# The Rydberg–Ritz formula from the semiclassical radial action

## Premises and conventions

Hartree atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in bohr, energies in hartree (27.2114 eV), times in $\hbar$/hartree. The zero of energy is the ionisation threshold.

One nonrelativistic electron with orbital quantum number $l$ moves in a local, energy-independent central potential $V(r)$. The nucleus is infinitely heavy, and spin-dependent forces are omitted. The reduced radial function obeys

$$u''+\left[2(E-V)-\frac{l(l+1)}{r^2}\right]u=0,\qquad u(0)=0. \tag{1}$$

Define

$$\lambda=l+\tfrac12,\qquad Q(r,E)=2r^2\,[E-V(r)]-\lambda^2,\qquad p=\frac{\sqrt Q}{r}. \tag{2}$$

A subscript C marks the same quantity for the pure Coulomb potential $-Z_c/r$ at the same $E$ and $l$.

- **P1, core.** $V=-Z_c/r$ for $r\ge R$, with $Z_c>0$. The potential is continuous, and $rV\to-Z$ as $r\to0$. On $0<r\le R$ it coincides with a function that is real-analytic there, the endpoint $R$ included.
- **P2, penetration.** $2Z_cR>\lambda^2$, and the energies considered satisfy $Q(R,E)>0$, that is

$$E>E_*=-\frac{Z_c}{R}+\frac{\lambda^2}{2R^2}. \tag{3}$$

- **P3, one allowed region.** At each energy considered, $E=0$ included, $Q$ has a single zero $r_a$ in $0<r<R$, and this zero is simple.
- **P4, approximation.** Levels are calculated by first-order WKB quantisation in the variable $\ln r$.

By P2, $E_*<0$, so the threshold lies inside the range (3).

## Problem 1. The quantisation condition

Transform (1) with $r=e^\xi$, $u=e^{\xi/2}w(\xi)$. Write the WKB condition in terms of the principal quantum number $n=n_r+l+1$, where $n_r$ counts radial nodes.

**Solution.** The substitution gives $u''=e^{-3\xi/2}(w_{\xi\xi}-w/4)$. Since $l(l+1)+\tfrac14=\lambda^2$,

$$w_{\xi\xi}+Q\,w=0 .$$

The origin moves to $\xi\to-\infty$, where $Q\to-\lambda^2$. The decaying solution there is $w\propto e^{\lambda\xi}$, which is the regular behaviour $u\propto r^{l+1}$.

For $E<0$, $Q$ outside the core is a concave quadratic in $r$, positive at $R$. It has one zero $r_b>R$. With P3, the allowed region is $r_a<r<r_b$.

Because $\sqrt Q\,d\xi=p\,dr$, the linear-turning-point connection formula at $r_a$ gives

$$u\propto p^{-1/2}\sin\left(\int_{r_a}^{r}p\,dr'+\frac\pi4\right). \tag{4}$$

The connection formula at $r_b$ gives the same form with $\int_r^{r_b}p\,dr'$. The two functions are proportional when their phases add to $(n_r+1)\pi$. Hence

$$S(E)\equiv\int_{r_a}^{r_b}p\,dr=\pi\left(n_r+\tfrac12\right)=\pi(n-\lambda). \tag{5}$$

Here $S$ is the action of a one-way passage, half of the closed-orbit radial action.

## Problem 2. Coulomb integrals

Take a charge $z$ and an energy $E=-\kappa^2/2$, with $z>\kappa\lambda$. Then $Q=-\kappa^2r^2+2zr-\lambda^2$, with zeros $r_-<r_+$.

(a) Find $A=\int_{r_-}^r p\,dr'$ and the transit time $T=\int_{r_-}^r dr'/p$.

(b) Find $T'=\partial T/\partial E$ at fixed $r$.

(c) Find the full action and the levels for $z=Z_c$.

**Solution.** (a) Put $q=\sqrt Q$ and $D=\sqrt{z^2-\kappa^2\lambda^2}$, so that $r_\pm=(z\pm D)/\kappa^2$. Define two angles,

$$\eta=\arccos\frac{z-\kappa^2r}{D},\qquad \theta=\arccos\frac{\lambda^2/r-z}{D}. \tag{6}$$

Both run from $0$ at $r_-$ to $\pi$ at $r_+$. The identities $D^2-(z-\kappa^2r)^2=\kappa^2Q$ and $D^2-(\lambda^2/r-z)^2=\lambda^2Q/r^2$ give

$$\frac{d\eta}{dr}=\frac{\kappa}{q},\qquad \frac{d\theta}{dr}=\frac{\lambda}{rq},\qquad\text{while}\qquad \frac{dq}{dr}=\frac{z-\kappa^2r}{q}.$$

Split the momentum into these three derivatives:

$$p=\frac{Q}{rq}=\frac{z-\kappa^2r}{q}+\frac zq-\frac{\lambda^2}{rq}.$$

Integration from $r_-$ yields

$$A(r;z,\kappa)=q+\frac z\kappa\,\eta-\lambda\theta. \tag{7}$$

Likewise $1/p=r/q=\kappa^{-2}\,(z/q-dq/dr)$, so

$$T(r;z,\kappa)=\frac1{\kappa^2}\left(\frac z\kappa\,\eta-q\right). \tag{8}$$

(b) Use $\partial/\partial E=-\kappa^{-1}\partial/\partial\kappa$ together with

$$\frac{\partial q}{\partial\kappa}=-\frac{\kappa r^2}{q},\qquad \frac{\partial\eta}{\partial\kappa}=\frac1q\left[2r-\frac{\lambda^2(z-\kappa^2r)}{D^2}\right].$$

Differentiating (8) and eliminating $\eta$ in favour of $T$ gives

$$T'(r;z,\kappa)=\frac1{\kappa^2}\left\{3T-\frac1q\left[2r^2+\frac{\lambda^2(zr-\lambda^2)}{D^2}\right]\right\}. \tag{9}$$

(c) At $r_+$, $q=0$ and $\eta=\theta=\pi$. Define the effective quantum number $\nu=Z_c/\kappa$ for any negative energy. Then

$$S_C(E)=\pi(\nu-\lambda),\qquad E=-\frac{Z_c^2}{2\nu^2}. \tag{10}$$

Condition (5) gives $\nu=n$, the Bohr levels.

## Problem 3. The excess action is the quantum defect

Define

$$\pi\,\delta(E)=S(E)-S_C(E). \tag{11}$$

(a) Find the levels in terms of $\delta$.

(b) Reduce $\delta$ to integrals over the core.

(c) Find its sign when $V\le-Z_c/r$ throughout the core.

**Solution.** (a) By (10) and (11), $S=\pi(\nu-\lambda+\delta)$. Insert this in (5). The term $\lambda$ cancels and leaves $\nu+\delta=n$:

$$E_n=-\frac{Z_c^2}{2\,[\,n-\delta(E_n)\,]^2}. \tag{12}$$

This is the Rydberg formula. It is an implicit equation for $E_n$, with one function $\delta(E)$ for each $l$.

(b) Since $Q_C(0)<0<Q_C(R)$ and $Q_C$ is a polynomial of degree at most 2, it has a single simple zero $r_1$ in $0<r<R$. For $r\ge R$, $p=p_C$, so both motions share the outer turning point $r_b$. The integrals from $R$ to $r_b$ cancel in (11):

$$\pi\,\delta(E)=I(E)-I_C(E),\qquad I=\int_{r_a}^Rp\,dr,\qquad I_C=\int_{r_1}^Rp_C\,dr. \tag{13}$$

(c) If $V\le-Z_c/r$, then $Q\ge Q_C$. It follows that $r_a\le r_1$ and that $p\ge p_C$ on $r_1\le r\le R$. Hence $\delta\ge0$, and each level lies at or below the Coulomb level of the same $n$.

## Problem 4. Smoothness at threshold

Both $S$ and $S_C$ diverge as $(-E)^{-1/2}$ when $E\to0^-$.

(a) Show that their difference is analytic at $E=0$.

(b) Express $d\delta/dE$ through transit times.

(c) Show that (12) has at most one solution for each $n$, and one for each sufficiently large $n$.

**Solution.** (a) The outer turning point does not occur in (13), so (13) defines $\delta$ for small positive $E$ as well. What remains to be treated is the moving lower limit, where the integrand has a square-root zero.

The zero $r_a$ is simple and $Q$ is analytic in $r$ and $E$. By the implicit function theorem, $r_a(E)$ is analytic near $E=0$. Factor out this zero:

$$Q(r,E)=(r-r_a)\,G(r,E).$$

The function $G$ is analytic in both variables. By P2 and P3 it is positive on $r_a\le r\le R$. Substitute $r=r_a+(R-r_a)s^2$:

$$I(E)=2\,(R-r_a)^{3/2}\int_0^1\frac{s^2\sqrt{G(r,E)}}{r}\,ds. \tag{14}$$

The limits are now fixed. On the closed interval $0\le s\le1$, both $G$ and $r$ stay away from zero. The integrand is therefore analytic in $E$ in a disc about $E=0$ that can be chosen independent of $s$, and so is $I$.

The same argument applies to $I_C$, with $r_1$ in place of $r_a$. Thus $\delta(E)$ has a convergent Taylor series about threshold.

(b) From (2), $\partial p/\partial E=1/p$. The moving lower limits contribute nothing to the first derivative, because the integrands vanish there. Hence

$$\pi\frac{d\delta}{dE}=\tau-\tau_C,\qquad \tau=\int_{r_a}^R\frac{dr}{p},\qquad \tau_C=\int_{r_1}^R\frac{dr}{p_C}. \tag{15}$$

With unit mass, $p$ is the radial speed. So $\tau$ is the time from the inner turning point to the core boundary, and $\tau_C$ is the corresponding Coulomb time. The defect falls with rising energy when $\tau<\tau_C$.

(c) Differentiation of (5) gives $dS/dE=\int_{r_a}^{r_b}dr/p>0$. The action rises monotonically, so each $n$ has at most one level.

As $E\to0^-$, $\delta$ stays finite and $\nu\to\infty$. Therefore $S$ passes through each sufficiently large value $\pi(n-\lambda)$, and the levels accumulate at threshold.

## Problem 5. The Ritz expansion

(a) Expand $\delta$ in powers of $1/\nu$.

(b) Convert the result into an explicit expansion in $N=n-\delta_0$, through order $N^{-5}$.

(c) Find the leading energy error when one term, or two terms, of this expansion are kept.

**Solution.** (a) Insert $E=-Z_c^2/(2\nu^2)$ in the Taylor series $\delta(0)+\delta'(0)E+\tfrac12\delta''(0)E^2+\dots$, where primes on $\delta$ and $\tau$ denote energy derivatives:

$$\delta=\delta_0+\frac{\delta_2}{\nu^2}+\frac{\delta_4}{\nu^4}+\dots \tag{16}$$

The coefficients are $\delta_0=\delta(0)$, $\delta_2=-Z_c^2\delta'(0)/2$ and $\delta_4=Z_c^4\delta''(0)/8$. By (13) and (15),

$$\delta_0=\frac{I-I_C}{\pi},\qquad \delta_2=\frac{Z_c^2\,(\tau_C-\tau)}{2\pi},\qquad \delta_4=\frac{Z_c^4\,(\tau'-\tau_C')}{8\pi}, \tag{17}$$

with all quantities taken at $E=0$. Series (16) is even in $1/\nu$. It is implicit, since $\nu=n-\delta$.

(b) Put $x=1/N$ and $\epsilon=\delta-\delta_0$. Then $\nu=N-\epsilon$ and $1/\nu=x/(1-\epsilon x)$, so (16) reads

$$\epsilon=\frac{\delta_2x^2}{(1-\epsilon x)^2}+\frac{\delta_4x^4}{(1-\epsilon x)^4}+\dots$$

At $x=0$ the right side and its derivative with respect to $\epsilon$ vanish. By the implicit function theorem, $\epsilon$ is a convergent power series in $x$ for small $x$.

To lowest order, $\epsilon=\delta_2x^2$. Reinserting this gives $(1-\epsilon x)^{-2}=1+2\delta_2x^3+O(x^5)$. The denominator of the second term first matters at order $x^7$. The result is the **Rydberg–Ritz formula**:

$$\boxed{\begin{aligned}E_n&=-\frac{Z_c^2}{2\,(n-\delta)^2},\\ \delta&=\delta_0+\frac{\delta_2}{(n-\delta_0)^2}+\frac{\delta_4}{(n-\delta_0)^4}+\frac{2\delta_2^2}{(n-\delta_0)^5}+O(N^{-6}).\end{aligned}} \tag{18}$$

It holds under P1–P4 for sufficiently large $n$. Replacing $\nu$ by $n-\delta_0$ leaves $\delta_2$ and $\delta_4$ unchanged but generates odd powers. The first of these has its coefficient fixed by $\delta_2$.

(c) Define the one-term and two-term energies

$$E^{(0)}_n=-\frac{Z_c^2}{2N^2},\qquad E_n^{(2)}=-\frac{Z_c^2}{2\,(N-\delta_2/N^2)^2}.$$

A small increase $\Delta\delta$ of the defect changes the energy by $-Z_c^2\,\Delta\delta/\nu^3$ to first order. Taking for $\Delta\delta$ the first omitted term of (18),

$$E_n-E_n^{(0)}=-\frac{Z_c^2\delta_2}{N^5}+O(N^{-7}),\qquad E_n-E_n^{(2)}=-\frac{Z_c^2\delta_4}{N^7}+O(N^{-8}). \tag{19}$$

## Problem 6. A core with closed-form coefficients

Model the core as a point nucleus of charge $Z>Z_c$ and a thin spherical shell of radius $R$ carrying the charge $-(Z-Z_c)$.

(a) Find $\delta(E)$ for $E_*<E<0$.

(b) Find the quantities that enter (17).

(c) Show that $\delta_0$ increases with $R$.

**Solution.** (a) By Gauss's law the shell adds a constant to the potential energy inside it. Continuity at $R$ fixes the constant:

$$V=-\frac Zr+U\quad(r<R),\qquad U=\frac{Z-Z_c}{R}. \tag{20}$$

The inner motion is Coulomb motion with charge $Z$ and energy $E-U=-K^2/2$, where $K=\sqrt{2(U-E)}$.

Inside, $Q$ is a concave quadratic with $Q(0)<0<Q(R)$, so P3 holds. Also $V+Z_c/r=-(Z-Z_c)(1/r-1/R)\le0$, so $\delta\ge0$ by Problem 3.

Equation (13) becomes

$$\pi\,\delta(E)=A(R;Z,K)-A(R;Z_c,\kappa),\qquad \kappa=\sqrt{-2E}. \tag{21}$$

(b) The inner quantities at threshold follow from (7)–(9) with $K_0=\sqrt{2U}$:

$$I=A(R;Z,K_0),\qquad \tau=T(R;Z,K_0),\qquad \tau'=T'(R;Z,K_0). \tag{22}$$

For the Coulomb quantities, $\kappa\to0$. Use $q=\sqrt{Q_C}$ as the integration variable; it increases with $r$ throughout the core when $|E|$ is small. Its upper limit at $E=0$ is $q_0=\sqrt{2Z_cR-\lambda^2}$.

At $E=0$, $r=(q^2+\lambda^2)/(2Z_c)$ and $dr/r=2q\,dq/(q^2+\lambda^2)$. Therefore

$$I_C=\int_0^{q_0}\frac{2q^2\,dq}{q^2+\lambda^2}=2q_0-2\lambda\arctan\frac{q_0}{\lambda}. \tag{23}$$

For the time, keep the first order in $E$. From $q\,dq=(Z_c+2Er)\,dr$,

$$\tau_C(E)=\int_0^{q_R}\frac{r\,dq}{Z_c+2Er},\qquad q_R=q_0+\frac{R^2}{q_0}E+O(E^2).$$

With $W=q^2+\lambda^2$, the relation $2Er^2+2Z_cr=W$ gives $r=W/(2Z_c)-EW^2/(4Z_c^3)+O(E^2)$. The integrand is then

$$\frac{W}{2Z_c^2}-\frac{3EW^2}{4Z_c^4}+O(E^2).$$

Integrate, and include the shift of the upper limit in the first-order term:

$$\tau_C=\frac{q_0\,(Z_cR+\lambda^2)}{3Z_c^2},\qquad \tau_C'=\frac{R^3}{Z_cq_0}-\frac{3}{4Z_c^4}\left(\frac{q_0^5}{5}+\frac{2\lambda^2q_0^3}{3}+\lambda^4q_0\right). \tag{24}$$

Equations (22)–(24), inserted in (17), give $\delta_0$, $\delta_2$ and $\delta_4$ in closed form.

(c) Differentiate (13) with respect to $R$ at $E=0$. The two upper-limit terms cancel, since $p(R)=p_C(R)$. The remaining dependence is through $U$, with $\partial p/\partial U=-1/p$ and $dU/dR=-(Z-Z_c)/R^2$:

$$\frac{d\delta_0}{dR}=\frac{(Z-Z_c)\,\tau}{\pi R^2}>0. \tag{25}$$

For given $Z$, $Z_c$ and $l$, a value of $\delta_0$ thus corresponds to at most one radius. That radius then fixes $\delta_2$ and $\delta_4$.

## Problem 7. The threshold defect as a phase shift

Take $l=0$ and $E=0$.

(a) Show that $\pi\delta_0$ is the phase shift of the WKB wave relative to the Coulomb wave.

(b) Find the corresponding phase shift $\pi\mu$ from the wave equation (1) for the shell potential (20).

**Solution.** (a) For $r>R$, equation (13) gives

$$\int_{r_a}^rp\,dr'=\pi\delta_0+\int_{r_1}^rp_C\,dr'.$$

The last integral is (23) with $R$ replaced by $r$ and $\lambda=\tfrac12$. At large $r$ it approaches $y-\pi/2$, where $y=\sqrt{8Z_cr}$. The wave (4) becomes

$$u\propto r^{1/4}\cos\left(y-\frac{3\pi}{4}+\pi\delta_0\right).$$

The pure Coulomb wave has the same form with $\delta_0=0$.

(b) Outside the shell, (1) reads $u''+2Z_cu/r=0$. It is solved by $yJ_1(y)$ and $yY_1(y)$, with Bessel functions of the first and second kind. Write

$$u=y\,[\,J_1(y)\cos\pi\mu-Y_1(y)\sin\pi\mu\,].$$

The large-argument forms of $J_1$ and $Y_1$ give $u\propto r^{1/4}\cos(y-3\pi/4+\pi\mu)$. So $\mu$ is the quantity that $\delta_0$ approximates.

Inside, $u''+(2Z/r-K_0^2)u=0$. In terms of Kummer's function $M={}_1F_1$, the regular solution is

$$u=r\,e^{-K_0r}M(a,2,2K_0r),\qquad a=1-Z/K_0 .$$

The rule $dM(a,b,t)/dt=(a/b)\,M(a+1,b+1,t)$ gives its logarithmic derivative at the shell:

$$L\equiv\frac{Ru'(R)}{u(R)}=1-K_0R+aK_0R\,\frac{M(a+1,3,2K_0R)}{M(a,2,2K_0R)}. \tag{26}$$

Outside, use $r\,d/dr=(y/2)\,d/dy$, $d(yJ_1)/dy=yJ_0$ and $d(yY_1)/dy=yY_0$. Equating the logarithmic derivatives at $y_R=\sqrt{8Z_cR}$ gives

$$\tan\pi\mu=\frac{2LJ_1(y_R)-y_RJ_0(y_R)}{2LY_1(y_R)-y_RY_0(y_R)}. \tag{27}$$

This fixes $\mu$ modulo 1. By convention, take the branch nearest to $\delta_0$.

## Problem 8. The $ns$ series of a model sodium atom

Apply the shell model to sodium, with $Z$ = 11, $Z_c$ = 1 and $l=0$. The shell radius is an assumed parameter, $R$ = 0.85 bohr, chosen to put $\delta_0$ near 1.35. All results below are those of this model.

(a) Find the values of $n$ that satisfy P2.

(b) Compute $\delta_0$, $\delta_2$ and $\delta_4$.

(c) Solve (12) with (21) for $n=3,4,5,6,10$ and compare with the Ritz formula.

(d) Compare $\delta_0$ with $\mu$.

**Solution.** (a) Here $\lambda=\tfrac12$ and $2Z_cR$ = 1.70, which exceeds $\lambda^2$. Equation (3) gives $E_*$ = −1.003 hartree, and (20) gives $U$ = 11.76 hartree.

At $E=E_*$, $Q(R)=0$. With $K_*=\sqrt{2(U-E_*)}$, the parameters satisfy $K_*^2R>Z$ and $-2E_*R>Z_c$. Hence $Q$ decreases through $R$ on both sides, and $R$ is the outer turning point.

The whole orbit then lies inside the shell, and Problem 2 gives $S(E_*)=\pi(Z/K_*-\lambda)$, with $Z/K_*$ = 2.18. Since $S$ increases with $E$, condition (5) has a root above $E_*$ when $n>Z/K_*$. The series covered by P2 is $n=3,4,5,\dots$

(b) The threshold parameters are $K_0$ = 4.851 and $q_0$ = 1.204. Equations (22)–(24) give, in atomic units:

| Quantity at $E=0$ | Shell model | Pure Coulomb |
|---|---|---|
| Action, $I$ and $I_C$ | 5.4851 | 1.2311 |
| Time, $\tau$ and $\tau_C$ | 0.1961 | 0.4415 |
| Slope, $\tau'$ and $\tau_C'$ | -0.0267 | -0.1445 |

From (17):

- $\delta_0$ = 1.3541
- $\delta_2$ = 0.0391
- $\delta_4$ = 0.00469

The passage through the model core is faster than the Coulomb passage, $\tau<\tau_C$. Therefore $\delta_2>0$, and the defect approaches $\delta_0$ from above as $n$ grows.

The energy $E=-Z_c^2/(2\nu^2)$ is varied in the plot, which compares the full defect (21) with series (16) cut after two and after three terms, at fixed $Z$ = 11, $Z_c$ = 1, $l=0$ and $R$ = 0.85 bohr. The defect reaches $\delta_0$ at threshold along the tangent set by $\delta_2$; at deeper binding it bends above that line, and the $\delta_4$ term accounts for most of the difference. The points mark the levels found in (c), with $n=3$ at the far left.

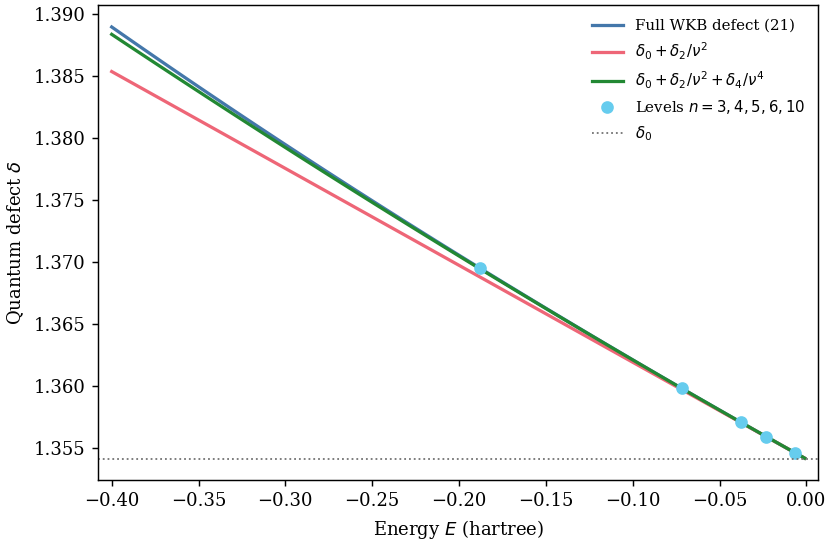

By (25), the sensitivity to the assumed radius is $d\delta_0/dR$ = 0.864 per bohr.

(c) For each $n$, solve $\nu+\delta(E)=n$ with $E=-1/(2\nu^2)$ and $\delta(E)$ from (21). The remainder in the table is this root value of $\delta$ minus the two-term value. The last column is the prediction of (18) for the remainder.

| $n$ | $\delta$, root | $\delta_0+\delta_2/N^2$ | Remainder | $\delta_4/N^4+2\delta_2^2/N^5$ |
|---|---|---|---|---|
| 3 | 1.36952 | 1.36853 | 9.91 × 10⁻⁴ | 8.91 × 10⁻⁴ |
| 4 | 1.35981 | 1.35969 | 1.23 × 10⁻⁴ | 1.19 × 10⁻⁴ |
| 5 | 1.35708 | 1.35705 | 3.18 × 10⁻⁵ | 3.13 × 10⁻⁵ |
| 6 | 1.35593 | 1.35592 | 1.16 × 10⁻⁵ | 1.15 × 10⁻⁵ |
| 10 | 1.35463 | 1.35463 | 9.04 × 10⁻⁷ | 9.02 × 10⁻⁷ |

The ratio of the remainder to its prediction is 1.112 at $n=3$ and 1.003 at $n=10$.

The levels, and their differences from the one-term and two-term energies of Problem 5, are:

| $n$ | $E_n$ (eV) | $E_n-E_n^{(0)}$ (meV) | $E_n-E_n^{(2)}$ (meV) |
|---|---|---|---|
| 3 | −5.118 | −95.4 | −6.21 |
| 4 | −1.952 | −8.40 | −0.182 |
| 5 | −1.025 | −1.67 | −0.0179 |
| 6 | −0.6308 | −0.494 | −0.00315 |
| 10 | −0.1820 | −0.0220 | −3.81 × 10⁻⁵ |

Both differences are negative, the sign that (19) gives for positive $\delta_2$ and $\delta_4$. Including $\delta_2$ reduces the truncation error by a factor of 15.3 at $n=3$ and 579 at $n=10$.

(d) Equation (26) gives $L$ = 12.8, and (27) gives $\mu$ = 1.408. The WKB error of the threshold defect for this potential is therefore $\mu-\delta_0$ = 0.054.

This exceeds the Ritz term of the lowest member, $\delta_2/N^2$ = 0.014 at $n=3$. The tables in (c) measure the truncation of the series within P4; they do not include the error of P4 itself.

Under P1–P4, the $ns$ levels of the model sodium atom are

$$E_n=-\frac{1}{2\left[\,n-\delta_0-\delta_2/(n-\delta_0)^2\,\right]^2}+O(N^{-7})$$

in hartree, with $\delta_0$ = 1.3541 set by the excess action in the core and $\delta_2$ = 0.0391 set by the difference of the transit times.